# Which small change moves the rubbery modulus of a half-cured underfill most?

**Question.** I have a diepoxide-diamine underfill resin, mixed with one epoxide group per amine hydrogen. The cure was stopped at 65 percent conversion, and the resin is rubbery at 400 K. I want to know how its equilibrium shear modulus responds if I change one thing by 5 percent:

1. the conversion, raised by that fraction of its present value;
2. the absolute temperature, raised with the conversion frozen;
3. an inert diluent, making up that fraction of the volume during cure;
4. a monoepoxide, carrying that fraction of the epoxide groups;
5. the ratio of amine hydrogens to epoxide groups, lowered by that fraction "at the same conversion".

Can I predict the signs and rough sizes before calculating anything? And are these five changes comparable, given that they all have the same nominal size?

---

**Answer.** They are not comparable. Temperature and dilution enter the modulus as plain factors. Conversion, monoepoxide and mixing ratio change the connectivity of the network, and near the gel point the modulus amplifies such changes. The fifth change has no definite sign until you say *whose* conversion stays the same.

## Model and conventions

I treat the resin as an unfilled model system. The diamine is a tetrafunctional unit A₄, its four A groups being the amine hydrogens. The diepoxide is a linker B₂ with two epoxide groups. The premises are:

- A reacts with B alone, and all groups of one kind are equally reactive and react independently.
- Finite clusters contain no closed loops.
- Volumes add on mixing and do not change with reaction or temperature.
- The network strands are Gaussian, and the junctions fluctuate as in the phantom network model.

Let $p_A$ and $p_B$ be the reacted fractions of the A and B groups, and let
$$r=\frac{\text{number of A groups}}{\text{number of B groups}} .$$
Each reaction consumes one group of each kind, so $p_B=r\,p_A$. In your starting mixture $r=1$, and both conversions equal 0.65.

There are $2/r$ diepoxides per diamine. With molar volumes $V_A$ and $V_B$, the concentration of diamine units, reacted or not, is
$$[A_4]=\frac{1}{V_A+2V_B/r}.$$
I use assumed molar volumes $V_A$ = 200 cm³/mol and $V_B$ = 300 cm³/mol. At $r=1$ they give $[A_4]$ = 1250 mol/m³.

## From connectivity to modulus

Let $P$ be the probability that the path leaving a diamine through one of its A groups leads to a finite branch. There are two ways for this to happen.

- The A group is unreacted, with probability $1-p_A$.
- The A group is reacted, and the far end of the diepoxide leads to a finite branch. That far end is either unreacted, or attached to another diamine whose three remaining arms are all finite.

Hence
$$P=1-p_A+p_A\left(1-p_B+p_BP^3\right).$$
With $a=p_Ap_B=r\,p_A^2$ this becomes
$$aP^3-P+1-a=(P-1)\left(aP^2+aP+a-1\right)=0 .$$

By the extinction theorem for branching processes, $P$ is the smallest non-negative root. Each diamine reached along a path leads on to $3a$ further diamines on average, so an infinite network exists for $a>1/3$. There the root is
$$P=\sqrt{\frac1a-\frac34}-\frac12 ,\qquad \frac13<a\le1 .$$

A diamine is an elastically active junction if three or four of its arms lead to the infinite network. The fractions of such diamines are
$$X_3=4P(1-P)^3,\qquad X_4=(1-P)^4 .$$
A strand has two ends, so a junction with $k$ infinite arms contributes $k/2$ strands. The phantom modulus is $RT$ times the concentration of strands minus that of junctions. Each three-armed junction therefore counts $3/2-1=1/2$, and each four-armed junction counts $4/2-1=1$:
$$G=RT[A_4]\left[2P(1-P)^3+(1-P)^4\right]=RT[A_4]\,g,$$
$$g=(1-P)^3(1+P).$$

This form separates your five changes. Temperature and dilution act on $RT[A_4]$. Conversion and monoepoxide act on $g$, through $a$. The mixing ratio acts on both.

## A ruler for reasoning: distance from the gel point

Define the relative distance from the gel point as
$$\varepsilon=\sqrt{3a}-1 .$$
At fixed $r$ this equals $(p_A-p_c)/p_c$, with the gel conversion $p_c=1/\sqrt{3r}$.

For small $\varepsilon$, $1/a=3(1+\varepsilon)^{-2}\approx3-6\varepsilon$. The square root in $P$ is then $\sqrt{9/4-6\varepsilon}\approx3/2-2\varepsilon$, which gives $1-P\approx2\varepsilon$. Since $1+P\to2$, the modulus starts as
$$G\approx16\,RT[A_4]\,\varepsilon^3 .$$

Your resin gels at $p_c$ = 0.577 and sits at 0.65, so $\varepsilon$ = 0.126. A small relative change in conversion is a much larger relative change in this short distance, and the distance is then cubed. That is the whole mechanism of the amplification.

## Predictions by reasoning

**1. Higher conversion: strong increase.** The conversion rises from 0.65 to 0.6825, and $\varepsilon$ grows from 0.126 to 0.182. The cube of the ratio predicts that $G$ is multiplied by 3.03.

**2. Higher temperature: weak increase.** Frozen conversion means frozen connectivity. The factor $T$ remains, so heating from 400 K to 420 K multiplies $G$ by 1.05.

**3. Inert diluent: weak decrease.** At the same conversion, and with loops excluded, the diluent leaves $P$ unchanged. It lowers the number of diamines per volume, and $G$ is multiplied by 0.95. This is the modulus with the diluent still in place.

**4. Monoepoxide: strong decrease.** A reacted monoepoxide is a dead end. Let a fraction $m$ of the epoxide groups belong to monoepoxides, with the total number of epoxide groups unchanged. A path that enters an epoxide continues to a second epoxide group with probability $1-m$, so
$$P=1-p_A+p_A\left[m+(1-m)(1-p_B+p_BP^3)\right].$$
This is the earlier equation with
$$a=(1-m)\,r\,p_A^2 .$$
I assume that a monoepoxide has half the molar volume of the diepoxide, which keeps $[A_4]$ fixed. The distance $\varepsilon$ shrinks to 0.0973, and the cube law predicts a factor of 0.463.

**5. Excess epoxide: the sign depends on what is held.** The same $a$ can be written in two ways:
$$a=r\,p_A^2=\frac{p_B^2}{r}.$$
Lowering $r$ at fixed *amine* conversion lowers $a$. Lowering $r$ at fixed *epoxide* conversion raises it, because the same fraction of a larger number of epoxide groups has consumed more amine hydrogens.

In both versions $[A_4]$ is multiplied by 0.962, since each diamine now shares its volume with more diepoxide. Including this factor, the cube law predicts

- a factor of 0.445 at fixed amine conversion;
- a factor of 1.80 at fixed epoxide conversion.

## Calculation with the full formula

For the starting state, $a=p_A^2$ = 0.422. This gives
$$P=\sqrt{\frac{1}{a}-\frac34}-\frac12$$
with the value 0.772, and $g$ = 0.0211. The modulus of the model resin is $G$ = 87.8 kPa.

Repeating these steps for each change gives the following table. The factors are ratios to the starting modulus.

| Change | $a$ | $P$ | Reasoned factor | Calculated factor | $G$ (kPa) |
|---|---|---|---|---|---|
| None | 0.422 | 0.772 | 1 | 1 | 87.8 |
| 1. Higher conversion | 0.466 | 0.682 | 3.03 | 2.56 | 225 |
| 2. Higher temperature | 0.422 | 0.772 | 1.05 | 1.05 | 92.2 |
| 3. Inert diluent | 0.422 | 0.772 | 0.950 | 0.950 | 83.4 |
| 4. Monoepoxide | 0.401 | 0.820 | 0.463 | 0.506 | 44.4 |
| 5a. Excess epoxide, $p_A$ held | 0.401 | 0.820 | 0.445 | 0.486 | 42.7 |
| 5b. Excess epoxide, $p_B$ held | 0.445 | 0.724 | 1.80 | 1.65 | 145 |

All signs agree with the reasoning. The rise in conversion more than doubles the modulus. Excess epoxide at fixed amine conversion removes more than half of it, while the same mixture at fixed epoxide conversion is stiffer than the original.

The curves for conversion, monoepoxide and mixing ratio fan out from 1 as the change grows, while those for temperature and diluent stay close to 1. Each curve shows the calculated modulus factor for one change made alone, starting from 65 percent conversion at 400 K with the assumed molar volumes. The right edge, a change of 5 percent, corresponds to the table.

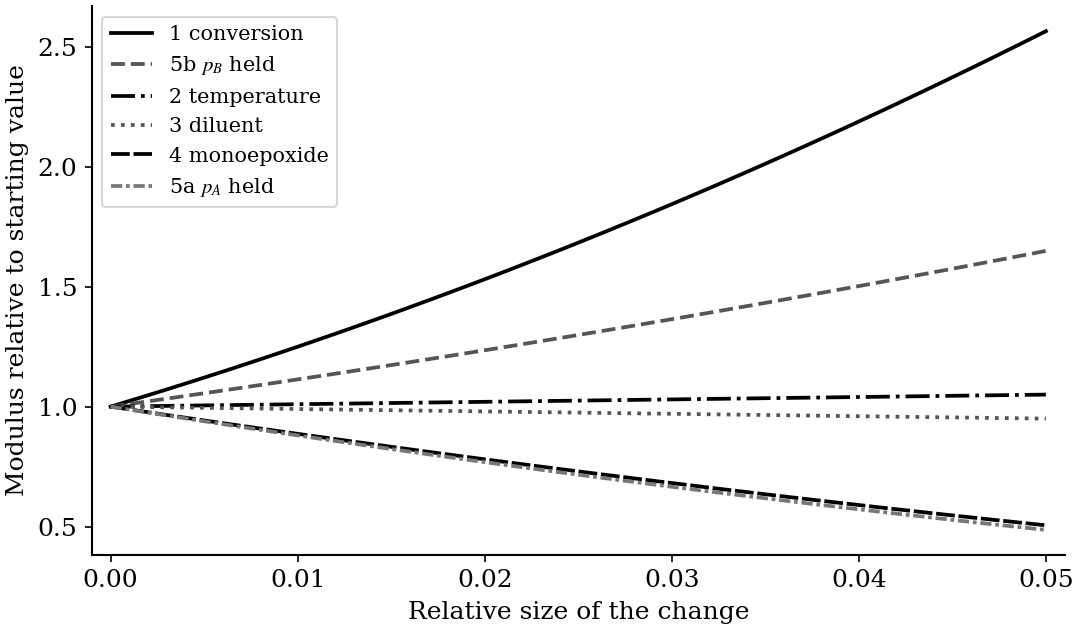

The absolute moduli depend on the assumed molar volumes. The factors in rows 1 to 4 do not, because $[A_4]$ either cancels or changes by the diluent fraction. In rows 5a and 5b the ratio $V_B/V_A$ enters through $[A_4]$.

## How large is the amplification?

The derivatives are short enough to do by hand. From $g=(1-P)^3(1+P)$,
$$\frac{dg}{dP}=-2(1-P)^2(1+2P).$$
From the expression for $P$,
$$\frac{dP}{da}=-\frac{1}{a^2(1+2P)} .$$
The factor $1+2P$ cancels in the product:
$$\frac{dg}{da}=\frac{2(1-P)^2}{a^2}.$$
Dividing by $g$ and multiplying by $a$ gives the amplification factor
$$S=\frac{d\ln g}{d\ln a}=\frac{2}{a(1-P^2)} .$$
Each of the five changes, if small, therefore obeys
$$d\ln G=d\ln T+d\ln[A_4]+S\,d\ln a .$$

At your starting point $S$ = 11.7. Temperature and concentration carry the coefficient 1. Conversion enters $a$ squared, so at fixed $r$ its coefficient is $2S$ = 23.4. For the mixing ratio, the coefficient of $d\ln r$ from connectivity is $+S$ at fixed $p_A$ and $-S$ at fixed $p_B$. This is the sign reversal of change 5 in differential form.

## Why the cube law exaggerates

In rows 1, 4, 5a and 5b the reasoned factor lies farther from 1 than the calculated one. The local exponent shows why. Since $a=(1+\varepsilon)^2/3$,
$$n=\frac{d\ln g}{d\ln\varepsilon}=\frac{2\varepsilon}{1+\varepsilon}\,S .$$
This exponent tends to 3 at the gel point. It is 2.69 in the monoepoxide resin, 2.61 in your starting resin and 2.47 after the rise in conversion. A cube applied to the ratio of distances thus overstates the response in both directions.

For a better estimate without recalculating $P$, use the starting exponent in place of 3. For change 1 this gives a factor of 2.63, against the calculated 2.56.

## Trading one change against another

The formula also tells you which changes compensate each other.

**Heating against conversion.** Solving $g(p_A)=(1+s)\,g_0$ at $r=1$, with $g_0$ the starting value of $g$ and $s$ the relative rise in temperature, gives a conversion increase of 0.14 percentage points. That small advance of the reaction stiffens the resin as much as heating it by 20 K. If you want to measure the factor $T$ by itself, the conversion must stay constant to much better than this amount.

**Monoepoxide against conversion.** The modulus is restored when $a$ returns to its old value, which requires
$$p_A'=\frac{p_A}{\sqrt{1-m}} .$$
For your resin this is 0.667. Since $[A_4]$ is unchanged in this case, equal $a$ means equal $G$ at the same temperature.

**Monoepoxide against excess epoxide.** At fixed $p_A$, replacing a fraction $m$ of the epoxide groups and lowering $r$ to $1-m$ give the same $a$. Rows 4 and 5a therefore have the same $P$, and their moduli differ by the concentration factor 0.962 alone.

So, for each of the five changes, first ask whether it alters $a$. If it does not, the response has the size of the change. If it does, multiply the relative change in $a$ by $S$ for a small step, or recalculate $P$ for a larger one, and include any change in $[A_4]$ as well. And when the mixing ratio changes, write down which group's conversion you are holding fixed before you predict the sign.